\section*{Carbon and oxygen left in a film by carbon monoxide}

A nickel film grown from $\mathrm{Ni(CO)_4}$ is surrounded by the carbon monoxide that the growth reaction releases. If that gas exchanges carbon and oxygen with the metal until equilibrium, the product of the two dissolved contents is fixed by temperature and pressure. This guide derives the product and then the smallest total content that it permits. At each stop marked \textbf{Predict}, write down your answer before you read on.

\subsection*{1. Conventions and premises}

Let the film contain $N$ nickel atoms, $N_{\mathrm C}$ dissolved carbon atoms and $N_{\mathrm O}$ dissolved oxygen atoms. Contents are counted per nickel atom:
\begin{equation}
x_{\mathrm C}=\frac{N_{\mathrm C}}{N},\qquad
x_{\mathrm O}=\frac{N_{\mathrm O}}{N},\qquad
s=x_{\mathrm C}+x_{\mathrm O}.
\end{equation}
The total impurity fraction is $s$. One ppm means one foreign atom per million nickel atoms. The derivation rests on five premises.

\begin{enumerate}
\item The metal offers one interstitial site per nickel atom. This is the number of octahedral sites in a face-centred cubic lattice. Carbon and oxygen share these sites, and a site holds at most one foreign atom.
\item Apart from this exclusion the foreign atoms do not interact. Each carbon atom adds a free energy $g_{\mathrm C}(T)$ and each oxygen atom adds $g_{\mathrm O}(T)$, before the number of arrangements is counted.
\item All carbon and oxygen in the film is dissolved. The film contains no graphite, carbide or oxide.
\item The gas is ideal. With the partial pressure $p$ of CO and the standard pressure $p^\circ$, its chemical potential per molecule is
\begin{equation}
\mu_{\mathrm{CO}}=\mu^\circ(T)+k_{\mathrm B}T\ln\frac{p}{p^\circ}.
\label{gas}
\end{equation}
\item Temperature and $p$ are held fixed, and the reaction
\begin{equation}
\mathrm{CO(g)}\rightleftharpoons \mathrm{C(dissolved)}+\mathrm{O(dissolved)}
\label{reaction}
\end{equation}
reaches equilibrium throughout the film.
\end{enumerate}

\subsection*{2. Dissolve one more molecule}

Write $N_{\mathrm V}=N-N_{\mathrm C}-N_{\mathrm O}$ for the number of empty sites. The number of ways to distribute the foreign atoms is
\begin{equation}
W=\frac{N!}{N_{\mathrm C}!\,N_{\mathrm O}!\,N_{\mathrm V}!}.
\end{equation}

\textbf{Predict.} One CO molecule dissolves. By what factor does $W$ change?

The molecule supplies one carbon atom and one oxygen atom, so it fills two empty sites. The new numbers are $N_{\mathrm C}+1$, $N_{\mathrm O}+1$ and $N_{\mathrm V}-2$. Dividing the new count by the old one cancels most factors of the factorials and leaves
\begin{equation}
\frac{W'}{W}=\frac{N_{\mathrm V}(N_{\mathrm V}-1)}{(N_{\mathrm C}+1)(N_{\mathrm O}+1)}.
\label{ratio}
\end{equation}

The metal gains the free energies of two atoms and the entropy $k_{\mathrm B}\ln(W'/W)$. The gas loses one molecule and therefore the free energy $\mu_{\mathrm{CO}}$. The total change in Gibbs energy is
\begin{equation}
\Delta G_1=g_{\mathrm C}+g_{\mathrm O}-\mu_{\mathrm{CO}}
-k_{\mathrm B}T\ln\frac{W'}{W}.
\label{step}
\end{equation}

\textbf{Predict.} Does $\Delta G_1$ rise or fall as more molecules dissolve?

Each molecule lowers the numerator of (\ref{ratio}) and raises its denominator. The ratio falls, its logarithm falls, and $\Delta G_1$ rises. While $\Delta G_1$ is negative, dissolving another molecule lowers the Gibbs energy. Once it is positive, another molecule would raise the Gibbs energy. The minimum therefore lies where $\Delta G_1$ passes through zero, and the steady rise makes this minimum unique for a given difference $N_{\mathrm C}-N_{\mathrm O}$.

\subsection*{3. From one step to the product law}

Let $N$ become large while $x_{\mathrm C}$ and $x_{\mathrm O}$ stay fixed and positive. The single atoms added or subtracted in (\ref{ratio}) then drop out:
\begin{equation}
\frac{W'}{W}\longrightarrow
\frac{(1-s)^2}{x_{\mathrm C}x_{\mathrm O}}.
\end{equation}

\textbf{Predict.} Set $\Delta G_1=0$ and insert the gas potential. Which combination of contents is fixed by the gas?

Define the standard reaction free energy per molecule and the dimensionless equilibrium constant as
\begin{equation}
\Delta G^\circ=g_{\mathrm C}+g_{\mathrm O}-\mu^\circ,
\qquad
K=\exp\!\left(-\frac{\Delta G^\circ}{k_{\mathrm B}T}\right).
\label{K}
\end{equation}
Equations (\ref{gas}) and (\ref{step}) give
\begin{equation}
k_{\mathrm B}T\ln\frac{(1-s)^2}{x_{\mathrm C}x_{\mathrm O}}
=\Delta G^\circ-k_{\mathrm B}T\ln\frac{p}{p^\circ}.
\end{equation}
Divide by $-k_{\mathrm B}T$ and take the exponential:
\begin{equation}
\frac{x_{\mathrm C}x_{\mathrm O}}{(1-s)^2}=u,
\qquad u=K\frac{p}{p^\circ}.
\label{lattice}
\end{equation}
In dilute solution $s\ll1$, and the factor $(1-s)^2$ is replaced by 1. The product law follows:
\begin{equation}
x_{\mathrm C}x_{\mathrm O}=K\frac{p}{p^\circ}.
\label{product}
\end{equation}
The gas fixes the product and leaves the ratio free. If a second process halves the oxygen content at the same temperature and CO pressure, the carbon content doubles.

\subsection*{4. The smallest total}

\textbf{Predict.} Two positive numbers have a fixed product. At what ratio is their sum smallest?

Compare the square of the sum with the square of the difference:
\begin{equation}
(x_{\mathrm C}+x_{\mathrm O})^2
=(x_{\mathrm C}-x_{\mathrm O})^2+4x_{\mathrm C}x_{\mathrm O}.
\label{square}
\end{equation}
The first term on the right is a square, so it cannot be negative. With (\ref{product}) this gives $s^2\ge(2\sqrt u)^2$. Since $s$ is positive, the root may be taken without a change of direction:
\begin{equation}
\boxed{\,x_{\mathrm C}+x_{\mathrm O}\ \ge\ 2\sqrt{K\frac{p}{p^\circ}}\,}
\label{bound}
\end{equation}
Equality holds when the squared difference vanishes, that is, when $x_{\mathrm C}=x_{\mathrm O}=\sqrt u$.

The cost of an unequal division follows from the ratio $r=x_{\mathrm C}/x_{\mathrm O}$. The product law gives $x_{\mathrm C}=\sqrt{ur}$ and $x_{\mathrm O}=\sqrt{u/r}$, hence
\begin{equation}
\frac{s}{2\sqrt u}=\frac12\left(\sqrt r+\frac1{\sqrt r}\right).
\end{equation}
Replacing $r$ by $1/r$ leaves the right side unchanged, so an excess of carbon costs as much as the same excess ratio of oxygen. For $r=$ 9 the total is 1.67 times its minimum.

\subsection*{5. What the dilute form leaves out}

The site factor dropped in Section 3 can be restored. Equation (\ref{square}) holds for any contents, so (\ref{lattice}) gives
\begin{equation}
s^2\ge\left(2\sqrt u\right)^2(1-s)^2.
\end{equation}

\textbf{Predict.} Will the restored factor raise or lower the bound?

Both $s$ and $1-s$ are positive. Taking the root gives $s\ge2\sqrt u\,(1-s)$, and collecting the terms in $s$ gives
\begin{equation}
s\ge s_{\min}=\frac{2\sqrt u}{1+2\sqrt u}.
\label{full}
\end{equation}
The bound is lowered. The dilute value exceeds the lattice value by the factor
\begin{equation}
\frac{2\sqrt u}{s_{\min}}=1+2\sqrt u.
\end{equation}
The relative difference between the two bounds is thus the dilute bound itself, and it vanishes as $u\to0$.

\subsection*{6. What sets the difference between carbon and oxygen}

Let the excess of carbon per nickel atom be
\begin{equation}
\delta=x_{\mathrm C}-x_{\mathrm O}.
\end{equation}

\textbf{Predict.} The nickel is deposited free of carbon and oxygen, and both then enter through reaction (\ref{reaction}) alone. What is $\delta$?

Each molecule brings one atom of each kind, and the reverse reaction removes one of each. Therefore $\delta=0$. Equal uptake by an initially clean metal leads to equal contents, and the film reaches the bound.

A second reaction can change $\delta$. In the net event
\begin{equation}
2\,\mathrm{CO(g)}\longrightarrow\mathrm{C(dissolved)}+\mathrm{CO_2(g)}
\end{equation}
the metal gains a carbon atom and no oxygen atom, so $N\delta$ rises by one. For a film with a given $\delta$, insert the product law into (\ref{square}):
\begin{equation}
s=\sqrt{\delta^2+\left(2\sqrt u\right)^2},\qquad u=K\frac{p}{p^\circ}.
\label{excess}
\end{equation}
The excess and the minimum total add as squares. The separate contents follow from the sum and the difference:
\begin{equation}
x_{\mathrm C}=\frac{s+\delta}{2},\qquad
x_{\mathrm O}=\frac{s-\delta}{2}.
\label{separate}
\end{equation}

\subsection*{7. Pressure and temperature}

\textbf{Predict.} By what factor must the CO pressure fall to halve the minimum total?

The bound is proportional to $\sqrt p$, so the pressure must fall to a quarter of its value. Conversely, let $s_{\mathrm t}$ be the largest total that may be tolerated. Solving (\ref{bound}) for the pressure gives the necessary condition
\begin{equation}
p\le p_{\mathrm t}=\frac{p^\circ}{K}\left(\frac{s_{\mathrm t}}{2}\right)^2.
\label{tolerance}
\end{equation}
For $\delta=0$ this condition is also sufficient, because the film then sits on the bound. For $0<|\delta|<s_{\mathrm t}$ equation (\ref{excess}) demands a lower pressure. For $|\delta|\ge s_{\mathrm t}$ it gives $s>|\delta|\ge s_{\mathrm t}$ at every positive pressure, so no CO pressure meets the tolerance.

For the temperature dependence, write $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ and take $\Delta H^\circ$ and $\Delta S^\circ$ as constant. Then
\begin{equation}
\ln\!\left(2\sqrt u\right)=\ln2+\frac12\left(
\frac{\Delta S^\circ}{k_{\mathrm B}}
-\frac{\Delta H^\circ}{k_{\mathrm B}T}
+\ln\frac{p}{p^\circ}\right),
\end{equation}
and differentiation at fixed $p$ gives
\begin{equation}
\frac{\partial\ln(2\sqrt u)}{\partial T}
=\frac{\Delta H^\circ}{2k_{\mathrm B}T^2}.
\end{equation}
Heating lowers the bound if dissolution releases heat, $\Delta H^\circ<0$, and raises it if dissolution absorbs heat. The factor 2 in the denominator comes from the square root: the total responds to half the reaction enthalpy.

\subsection*{8. The CO pressure made by the carbonyl}

The growth reaction is
\begin{equation}
\mathrm{Ni(CO)_4(g)}\longrightarrow\mathrm{Ni(s)}+4\,\mathrm{CO(g)}.
\end{equation}
Let the feed be carbonyl with mole fraction $y$ in argon, and let a share $c$ of the carbonyl decompose. The gas is well mixed at total pressure $P$, and the film is in contact with this mixture.

\textbf{Predict.} How many moles of gas leave the reactor for each mole fed?

One mole of feed leaves $1-y$ moles of argon, $y(1-c)$ moles of carbonyl and $4yc$ moles of CO. Their sum is $1+3yc$. The partial pressure is the mole fraction times the total pressure:
\begin{equation}
p=P\,\frac{4yc}{1+3yc}.
\label{reactor}
\end{equation}
This balance leaves out the CO absorbed by the film. At $\delta=0$ each deposited nickel atom absorbs $s/2$ molecules and releases four, so the omitted share of the released CO is $s/8$.

Differentiating (\ref{reactor}) with respect to $c$ gives
\begin{equation}
\frac{\partial p}{\partial c}=\frac{4yP}{(1+3yc)^2}>0.
\end{equation}
At fixed temperature, feed and total pressure, decomposing a larger share of the carbonyl raises the CO pressure and with it the minimum impurity content.

\subsection*{9. Numerical illustration: a nickel film at 500 K}

The reactor runs at a total pressure of 20 kPa. The feed contains a mole fraction $y=$ 0.05 of $\mathrm{Ni(CO)_4}$ in argon, and the decomposed share is $c=$ 0.8. The standard pressure is 100 kPa. For reaction (\ref{reaction}) the model uses an assumed enthalpy of −0.2 eV per molecule and an assumed entropy $\Delta S^\circ/k_{\mathrm B}=$ −18. The contents below are therefore those of the model.

\textbf{CO pressure.} Equation (\ref{reactor}) gives $p=$ 2.86 kPa, or $p/p^\circ=$ 0.0286.

\textbf{Equilibrium constant.} Equation (\ref{K}) gives
$\ln K=\Delta S^\circ/k_{\mathrm B}-\Delta H^\circ/(k_{\mathrm B}T)=$ −13.4.

\textbf{Minimum total.} Equation (\ref{bound}) gives 425 ppm, divided into 212 ppm of carbon and 212 ppm of oxygen. By Section 5 the dilute form lies 0.0425 percent above the lattice form. The CO omitted from the gas balance is 53.1 molecules per million released.

\textbf{Predict.} Suppose that the second reaction of Section 6 leaves an excess of 400 ppm of carbon at the same CO pressure. Is the new total the sum of this excess and the minimum?

The two add as squares. Equation (\ref{excess}) gives a total of 584 ppm, and (\ref{separate}) divides it into 492 ppm of carbon and 91.8 ppm of oxygen. The oxygen content has fallen below its value at equal uptake, while the total has risen.

\textbf{Pressure for a cleaner film.} For a tolerated total of 200 ppm, equation (\ref{tolerance}) requires a CO pressure of at most 0.633 kPa. The reactor exceeds this limit. At equal uptake, the CO pressure must be divided by at least 4.51 to meet the tolerance at the same temperature.

Equal uptake is compared with carbon excesses of 100 ppm and 400 ppm in the plot of the total content against CO pressure, with the temperature held at 500 K. At equal uptake the total falls as $\sqrt p$ and reaches the tolerated 200 ppm at $p_{\mathrm t}$. The smaller excess moves this crossing to a lower pressure, while the larger one levels the total off above the tolerance, so that no reduction of the CO pressure suffices.

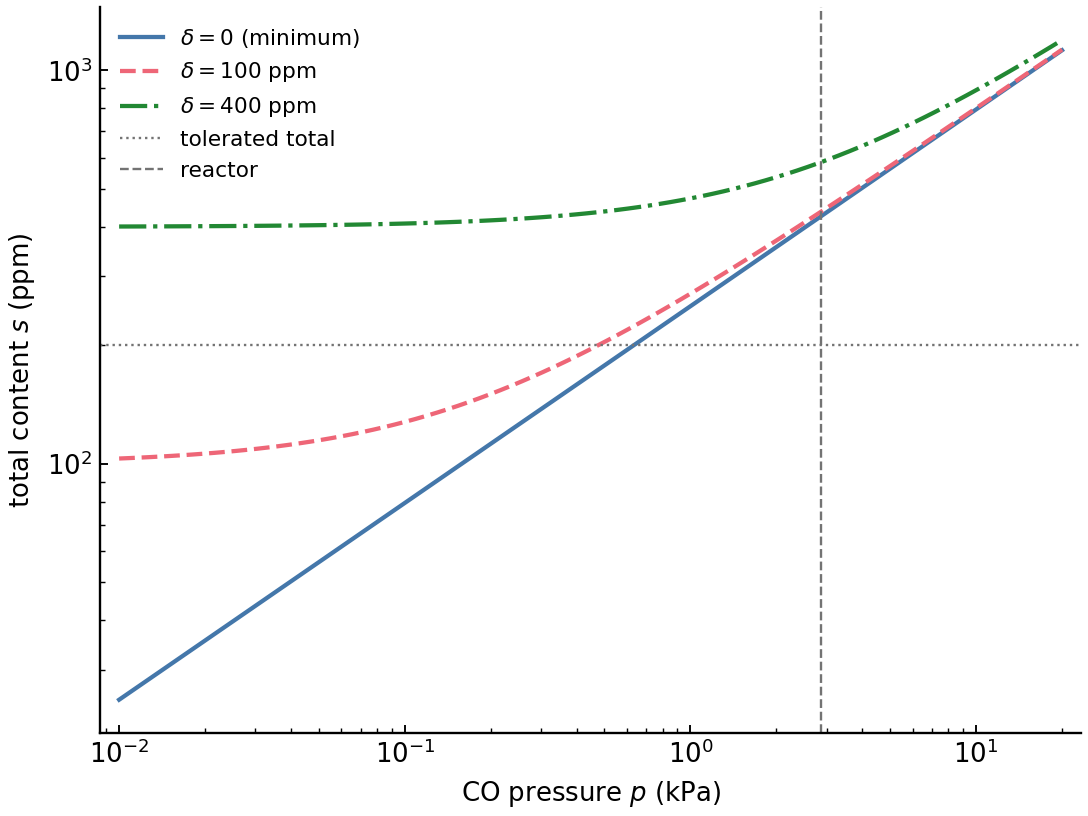

